\section*{Residual chlorine and ion dose on exposed germanium}

\subsection*{Statement}

A chlorinated germanium surface is cleared by Ne$^+$ ions of fixed energy. Let $F$ be the ion dose, the number of ions per unit area of surface, and let $s$ be the removal cross section, an area. Under the premises P1--P5 below, the fraction of the initial chlorine that remains after the dose $F$ is
\begin{equation}
\theta(F)=e^{-sF}. \label{decay}
\end{equation}
Lowering this fraction to $r$, with $0<r\le 1$, takes the total dose
\begin{equation}
F_r=\frac{1}{s}\ln\frac{1}{r}, \label{total}
\end{equation}
and of this total the part
\begin{equation}
D(r)=\frac{1}{s}\left[\ln\frac{1}{r}-1+r\right] \label{main}
\end{equation}
lands on substrate that is already exposed. Both doses are counted per unit area of the whole surface, not per unit area of its exposed part. $D$ is therefore also the dose that a site receives after its own clearing, averaged over all sites.

\subsection*{Premises and conventions}

\textbf{P1. Sites.} The flat surface has $N$ equal sites per unit area, each of area $1/N$. A covered site holds one chlorinated unit, which is a surface germanium atom with the chlorine bound to it. All units hold the same amount of chlorine. An exposed site holds none.

\textbf{P2. Start.} At $F=0$ every site is covered.

\textbf{P3. Ions.} The ions have one energy and arrive along the surface normal. Their landing points form a Poisson process: during a dose interval $\Delta F$ the number of ions on an area $A$ is Poisson distributed with mean $A\,\Delta F$, independent of the numbers on other areas and in earlier intervals.

\textbf{P4. Removal.} An ion that lands on a covered site removes the whole unit with probability $q$, where $0<q\le 1$, independently of all other ions. It leaves the state of the other sites unchanged.

\textbf{P5. No other change.} An exposed site stays exposed. Chlorine is neither supplied, redeposited, mixed into the substrate nor lost thermally.

The removal cross section is defined by
\begin{equation}
s=\frac{q}{N}. \label{cross}
\end{equation}
An ion that removes a unit has landed on a covered site and is counted there. The count of ions on exposed substrate at that site starts with the next ion. Fractions and areal densities are expected values.

\subsection*{Consequences}

\textbf{C1. Division of the dose.} The part of the total dose that lands on covered sites is
\begin{equation}
C(r)=\frac{1-r}{s}, \qquad C(r)+D(r)=F_r. \label{split}
\end{equation}
It cannot exceed $1/s$, whereas $D$ grows without bound as $r\to 0$. Near the start of the clearing the exposed dose is of second order in the removed fraction:
\begin{equation}
sD(r)=\sum_{k=2}^{\infty}\frac{(1-r)^k}{k}. \label{series}
\end{equation}

\textbf{C2. Price of a further reduction.} The slope of the trade-off is
\begin{equation}
\frac{dD}{dr}=-\frac{1-r}{s\,r}, \label{slope}
\end{equation}
and dividing the residue by a further factor $m>1$ adds
\begin{equation}
D(r/m)-D(r)=\frac{1}{s}\left[\ln m-r\left(1-\frac{1}{m}\right)\right]. \label{step}
\end{equation}

\textbf{C3. Residue under a dose limit.} If the exposed dose may reach at most $D$, the lowest attainable residue is
\begin{equation}
r=-W_0\!\left(-e^{-1-sD}\right), \label{lambert}
\end{equation}
where $W_0$ is the principal branch of the Lambert function, defined by $W_0(z)\,e^{W_0(z)}=z$ and $W_0(z)\ge -1$.

\textbf{C4. Spread between sites.} Let $X$ be the dose that passes between the clearing of a given site and the end of the step, with $X=0$ if the site is still covered. Then $X$ has mean $D(r)$ and variance
\begin{equation}
\mathrm{Var}\,X=\frac{1}{s^2}\left[1-r^2-2r\ln\frac{1}{r}\right]. \label{var}
\end{equation}

\textbf{C5. Incomplete chlorination.} Replace P2 by the premise that a fraction $g$ of the sites is covered at the start, with $0<g\le 1$, and let $r$ be the remaining fraction of the chlorine that was initially present. Then
\begin{equation}
D_g(r)=\frac{1}{s}\left[\ln\frac{1}{r}-g(1-r)\right]. \label{partial}
\end{equation}

\textbf{C6. Best end point.} Suppose that each ion landing on an exposed site leaves $p>0$ lasting defects on average, with $p$ constant during the step, and that one remaining chlorinated unit is rated as harmful as $w>0$ such defects. The areal score
\begin{equation}
J(r)=wNr+p\,D(r) \label{score}
\end{equation}
has its single minimum at
\begin{equation}
r_*=\frac{p}{p+wq}, \qquad F_*=\frac{1}{s}\ln\left(1+\frac{wq}{p}\right). \label{best}
\end{equation}
The site density cancels from $r_*$, which depends on $w$ and on the ratio of the two yields per ion, $p$ and $q$.

\subsection*{Proof of the decay law}

Consider one site. By P3 the number $k$ of ions that land on it up to the dose $F$ is Poisson distributed with mean $\mu=F/N$. By P4 its unit survives $k$ landings with probability $(1-q)^k$, and by P5 nothing else removes or restores it. Averaging over $k$ gives the probability that the site is still covered:
\begin{equation}
\theta=\sum_{k=0}^{\infty}e^{-\mu}\frac{\mu^k}{k!}(1-q)^k
=e^{-\mu}e^{\mu(1-q)}=e^{-q\mu}. \label{poisson}
\end{equation}
Since $q\mu=qF/N=sF$, this is Eq.~(\ref{decay}). All sites are equivalent and all units hold equal amounts of chlorine, so the same number is the expected remaining chlorine fraction. Setting $\theta=r$ and taking the logarithm gives Eq.~(\ref{total}).

\subsection*{Proof of the trade-off}

During the dose interval from $F'$ to $F'+dF'$, $dF'$ ions arrive per unit area. By P3 their landing points are independent of everything that happened before, and hence of which sites are exposed at $F'$. The expected fraction that meets exposed sites is therefore the exposed fraction of the surface, $1-\theta(F')$. Adding up all intervals gives
\begin{equation}
D=\int_0^{F_r}\left(1-e^{-sF'}\right)dF'
=F_r-\frac{1-e^{-sF_r}}{s}. \label{integral}
\end{equation}
By Eq.~(\ref{total}), $e^{-sF_r}=r$ and $F_r=\ln(1/r)/s$. Inserting both yields
\begin{equation}
D=\frac{1}{s}\ln\frac{1}{r}-\frac{1-r}{s},
\end{equation}
which is Eq.~(\ref{main}).

A count of removed units gives the same result without the integral. Between the start and the residue $r$, $N(1-r)$ units are removed per unit area. Each landing on a covered site removes a unit with probability $q$, so the expected number of removals is $q$ times the expected number of such landings: $N(1-r)=qC$. Hence $C=N(1-r)/q=(1-r)/s$. Every ion lands either on a covered or on an exposed site, so $D=F_r-C$, again Eq.~(\ref{main}).

\subsection*{Proofs of the consequences}

\textbf{C1.} The count just made proves Eq.~(\ref{split}). Since $r>0$, $C<1/s$. As $r\to 0$ the logarithm in Eq.~(\ref{main}) diverges while $-1+r$ stays finite, so $D$ is unbounded. For the series put $v=1-r$, so that $0\le v<1$. The expansion $-\ln(1-v)=\sum_{k\ge1}v^k/k$ converges there, and subtracting $v$ removes its first term:
\begin{equation}
sD=-\ln(1-v)-v=\sum_{k=2}^{\infty}\frac{v^k}{k}.
\end{equation}
All terms are positive for $v>0$, so $D>0$ as soon as any chlorine has been removed. The lowest term is $v^2/2$. The second order has a direct reading: an exposed site must first be created by one ion and then be struck by another.

\textbf{C2.} Differentiating Eq.~(\ref{main}) gives $s\,dD/dr=-1/r+1=-(1-r)/r$, which is Eq.~(\ref{slope}). For the finite step, subtract Eq.~(\ref{main}) at $r$ from its value at $r/m$:
\begin{equation}
s\left[D(r/m)-D(r)\right]=\ln\frac{m}{r}-\ln\frac{1}{r}+\frac{r}{m}-r
=\ln m-r\left(1-\frac{1}{m}\right).
\end{equation}
As $r\to0$ this tends to $\ln m$. The exposed dose added by the step then equals the total dose $\ln m/s$ added by it.

\textbf{C3.} By Eq.~(\ref{slope}), $D$ falls strictly as $r$ rises from 0 to 1. The lowest residue under a limit therefore uses the limit fully, and it is unique. Equation~(\ref{main}) rearranges to $\ln r-r=-1-sD$. Exponentiating and changing the sign gives
\begin{equation}
(-r)\,e^{-r}=-e^{-1-sD}.
\end{equation}
So $-r$ is a value of the Lambert function at $-e^{-1-sD}$. Because $-1\le -r<0$, it belongs to the principal branch, which proves Eq.~(\ref{lambert}).

\textbf{C4.} Let $T$ be the dose at which the site is cleared. By Eq.~(\ref{decay}) the probability of $T>t$ is $e^{-st}$, so $T$ has the density $s\,e^{-st}$. The exposed dose is $X=F_r-T$ for $T<F_r$ and zero otherwise. Integration by parts, with $1-e^{-st}$ as the antiderivative of the density, gives the mean
\begin{equation}
\langle X\rangle=\int_0^{F_r}(F_r-t)\,s\,e^{-st}\,dt
=\int_0^{F_r}\left(1-e^{-st}\right)dt=D.
\end{equation}
The boundary terms vanish because $F_r-t$ is zero at the upper limit and $1-e^{-st}$ is zero at the lower one. The same procedure gives the mean square:
\begin{equation}
\langle X^2\rangle=2\int_0^{F_r}(F_r-t)\left(1-e^{-st}\right)dt
=F_r^2-\frac{2F_r}{s}+\frac{2(1-r)}{s^2}.
\end{equation}
The last form uses $\int_0^{F_r}(F_r-t)e^{-st}dt=F_r/s-(1-r)/s^2$. With $L=\ln(1/r)=sF_r$, subtracting the squared mean yields
\begin{eqnarray}
s^2\,\mathrm{Var}\,X&=&L^2-2L+2(1-r)-\left[L-(1-r)\right]^2\nonumber\\
&=&-2L+2L(1-r)+2(1-r)-(1-r)^2\nonumber\\
&=&1-r^2-2rL,
\end{eqnarray}
which is Eq.~(\ref{var}). Since $r\ln(1/r)\to0$ as $r\to0$, the standard deviation tends to $1/s$ while the mean keeps growing. The relative spread of the exposed dose between sites thus tends to zero.

\textbf{C5.} The survival probability of each initially covered site is still $e^{-sF}$, so the covered fraction of the surface is $g\,e^{-sF}$ and the total dose for a given $r$ is still $F_r$. The exposed fraction is now $1-g\,e^{-sF}$, and
\begin{equation}
D_g=\int_0^{F_r}\left(1-g\,e^{-sF'}\right)dF'
=F_r-\frac{g(1-r)}{s}.
\end{equation}
This is Eq.~(\ref{partial}). Compared with full chlorination at the same $r$, the exposed dose rises by $(1-g)(1-r)/s$, because the sites that were bare at the start take ions from the beginning.

\textbf{C6.} From Eqs.~(\ref{score}) and (\ref{slope}),
\begin{equation}
\frac{dJ}{dr}=wN-\frac{p(1-r)}{s\,r},\qquad
\frac{d^2J}{dr^2}=\frac{p}{s\,r^2}>0.
\end{equation}
The score is strictly convex, so a zero of its slope is its single minimum. The slope vanishes when $wNs\,r=p(1-r)$. With $Ns=q$ from Eq.~(\ref{cross}) this reads $wq\,r=p(1-r)$, whose solution is $r_*=p/(p+wq)$. It lies between 0 and 1. Equation~(\ref{total}) then gives $F_*$. The condition $wq\,r=p(1-r)$ states that the next ion is expected to remove as much weighted residue as it adds damage. Before $F_*$ the removal prevails, and after $F_*$ the damage does.

\subsection*{Numerical illustration}

Chlorinated germanium is cleared by Ne$^+$ ions of 30 eV at a flux of 10¹⁵ cm$^{-2}$\,s$^{-1}$. The model surface has an assumed site density $N$ of 6 × 10¹⁴ cm$^{-2}$ and an assumed removal probability $q$ of 0.1 per ion on a covered site. Equation~(\ref{cross}) gives the cross section $s$ as 1.67 × 10⁻¹⁶ cm$^2$. The numbers that follow are those of this model.

The target is a residual chlorine fraction $r$ of 0.01. By Eq.~(\ref{total}) it takes a total dose of 2.76 × 10¹⁶ cm$^{-2}$, which the flux delivers in 27.6 s. Of this dose, 5.94 × 10¹⁵ cm$^{-2}$ lands on covered sites and 2.17 × 10¹⁶ cm$^{-2}$ on exposed germanium. The exposed part is a fraction 0.785 of the total. It corresponds to a mean of 36.2 ions per site after clearing, with a summed incident kinetic energy of 1080 eV per site. The standard deviation of the exposed dose between sites, from Eq.~(\ref{var}), is 5.72 × 10¹⁵ cm$^{-2}$.

The division of the total dose by Eq.~(\ref{split}) is plotted against the residual chlorine fraction $r$, with the cross section $s$ held at 1.67 × 10⁻¹⁶ cm$^2$. As $r$ is lowered, the dose on covered sites levels off, while the dose on exposed sites keeps growing and exceeds it below a residue of 0.203.

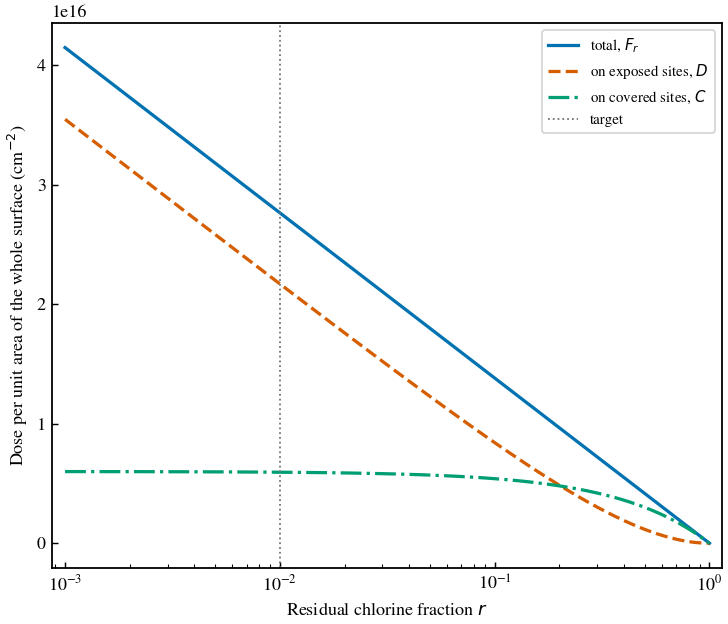

For the end point, take an assumed defect yield $p$ of 0.002 per ion on an exposed site and a chosen weight $w$ of 1. Equation~(\ref{best}) places the minimum of the score at a residue $r_*$ of 0.0196. The table compares it with the target and with a looser residue; the doses and the score $J$ are in cm$^{-2}$.

\begin{center}
\begin{tabular}{llll}
$r$ & $F_r$ & $D$ & $J$\\
\hline
0.1 & 1.38 × 10¹⁶ & 8.42 × 10¹⁵ & 7.68 × 10¹³\\
0.0196 & 2.36 × 10¹⁶ & 1.77 × 10¹⁶ & 4.72 × 10¹³\\
0.01 & 2.76 × 10¹⁶ & 2.17 × 10¹⁶ & 4.94 × 10¹³\\
\end{tabular}
\end{center}

Going from the looser residue to the target multiplies the exposed dose by 2.58. The score is lower at $r_*$ than at either of the other two end points: stopping at the looser residue leaves too much chlorine for the chosen weight, and continuing to the target adds more weighted damage than it removes residue. If instead the exposed dose is limited to 10¹⁶ cm$^{-2}$, Eq.~(\ref{lambert}) gives 0.0749 as the lowest attainable chlorine fraction.